## How does a clamped germanium plate respond to change?

A circular germanium (001) plate has radius $a$ = 500 µm and thickness $t$ = 10 µm. Its rim is clamped and a uniform pressure $p$ = 1 kPa acts on it. How does the centre deflection $w_0$ change if, one at a time,

1. $t$ grows by 10%,
2. the crystal is turned by $\pi/4$ about the plate normal,
3. $C_{44}$ drops to the isotropic value $(C_{11}-C_{12})/2$,
4. $C_{12}$ grows by 10%?

All other inputs stay fixed. Changes 3 and 4 define model plates.

### The tool

Take $x,y$ along the in-plane ⟨100⟩ axes. The premises are linear thin-plate bending without transverse shear strain, midplane stretching or prestress. Zero normal stress through the thickness gives $\varepsilon_z=-(C_{12}/C_{11})(\varepsilon_x+\varepsilon_y)$, hence

$$Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\quad Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}},\quad Q_{66}=C_{44},\quad D_{ij}=\frac{Q_{ij}t^3}{12}.$$

Moment equilibrium then reads

$$D_{11}(w_{xxxx}+w_{yyyy})+2(D_{12}+2D_{66})\,w_{xxyy}=p .$$

**Pause.** Can a round bowl solve an equation that is not round? Try $w=w_0(1-r^2/a^2)^2$, with $r^2=x^2+y^2$.

Deflection and slope vanish at $r=a$. The fourth derivatives are constants: $w_{xxxx}=w_{yyyy}=24w_0/a^4$ and $w_{xxyy}=8w_0/a^4$. So the equation holds at every point if

$$w_0=\frac{p\,a^4}{16\,(3D_{11}+D_{12}+2D_{66})}=\frac{3\,p\,a^4}{4\,t^3 S},$$

$$S=3Q_{11}+Q_{12}+2Q_{66}=3C_{11}+C_{12}-\frac{4C_{12}^2}{C_{11}}+2C_{44}.$$

For $D_{11}>|D_{12}|$ and $D_{66}>0$ the bending energy is positive definite. The difference of two solutions carries no load, so it has no bending energy and, being clamped, is zero. The bowl is therefore the unique solution.

With $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (compiled values, Råsander 2015), $S$ = 498 GPa and $w_0$ = 94.2 nm.

### Predict the signs

**Thickness: up or down?** Down, because $w_0\propto t^{-3}$.

**Rotation: which way?** Neither. Turning the crystal in a round, uniformly loaded plate is the same as turning the whole plate, and the bowl looks the same from every direction. In the turned axes

$$Q_{11}'=\tfrac12(Q_{11}+Q_{12})+Q_{66},\quad Q_{12}'=\tfrac12(Q_{11}+Q_{12})-Q_{66},\quad Q_{66}'=\tfrac12(Q_{11}-Q_{12}),$$

and $3Q_{11}'+Q_{12}'+2Q_{66}'=S$.

**Lower $C_{44}$?** The twisting stiffness falls, so $S$ falls and $w_0$ rises.

**Higher $C_{12}$: surely stiffer?** Decide before reading on. $C_{12}$ couples the two in-plane strains, which stiffens the bowl. It also strengthens the relaxation through the thickness, which softens it. The balance is

$$\frac{\partial S}{\partial C_{12}}=1-\frac{8C_{12}}{C_{11}},$$

here −1.98. Relaxation wins, and $w_0$ rises.

The centre deflection $w_0$ is plotted against $C_{12}$, with $a$ = 500 µm, $t$ = 10 µm, $p$ = 1 kPa, $C_{11}$ = 129 GPa and $C_{44}$ = 67 GPa held fixed. It falls slightly to a shallow minimum at $C_{12}=C_{11}/8$ = 16.1 GPa and then rises ever more steeply. Germanium lies well to the right of the minimum, where a higher $C_{12}$ makes the plate softer.

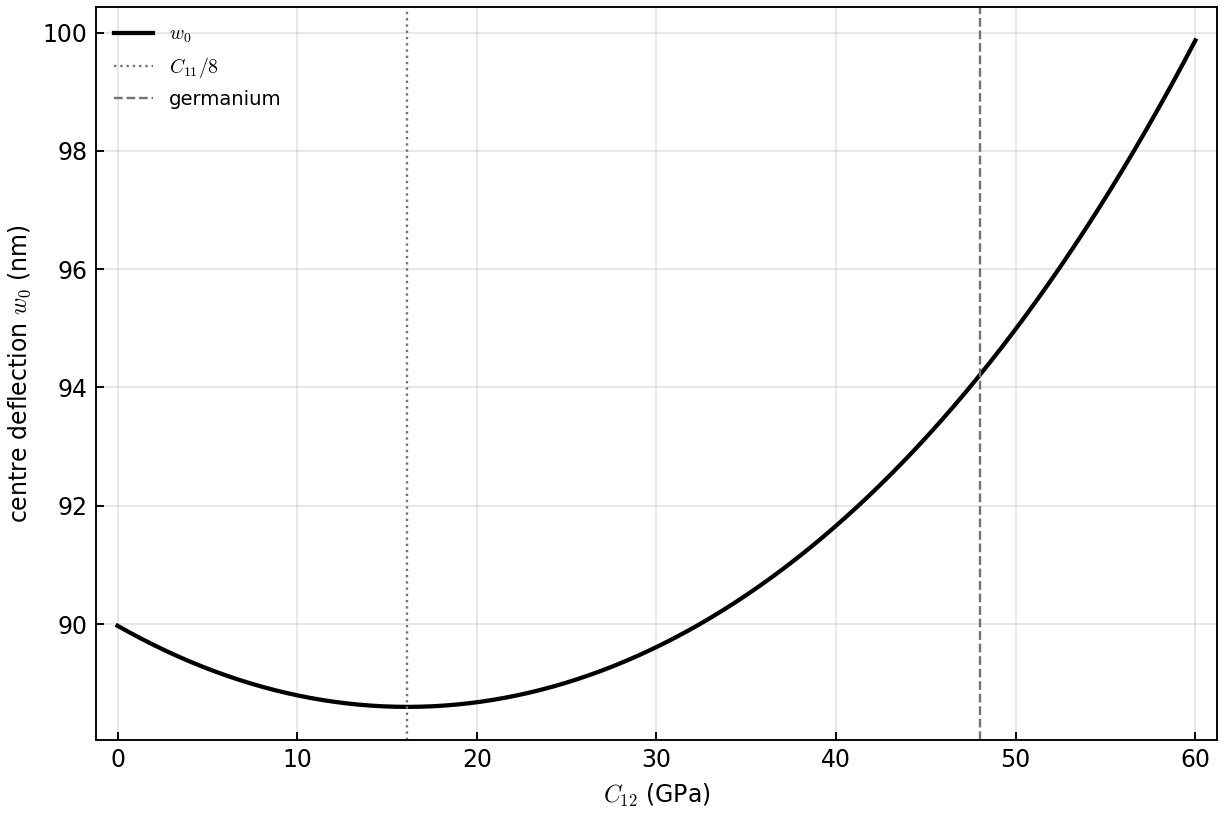

### Calculate the sizes

Each new deflection follows from the full formula, without linearisation.

| Change | New $w_0$ (nm) | Relative change (%) |
|---|---:|---:|
| $t$ up by 10% | 70.8 | -24.9 |
| crystal turned by $\pi/4$ | 94.2 | 0 |
| $C_{44}$ down to 40.5 GPa | 105 | 11.9 |
| $C_{12}$ up by 10% | 96.2 | 2.1 |

The signs agree with the four predictions.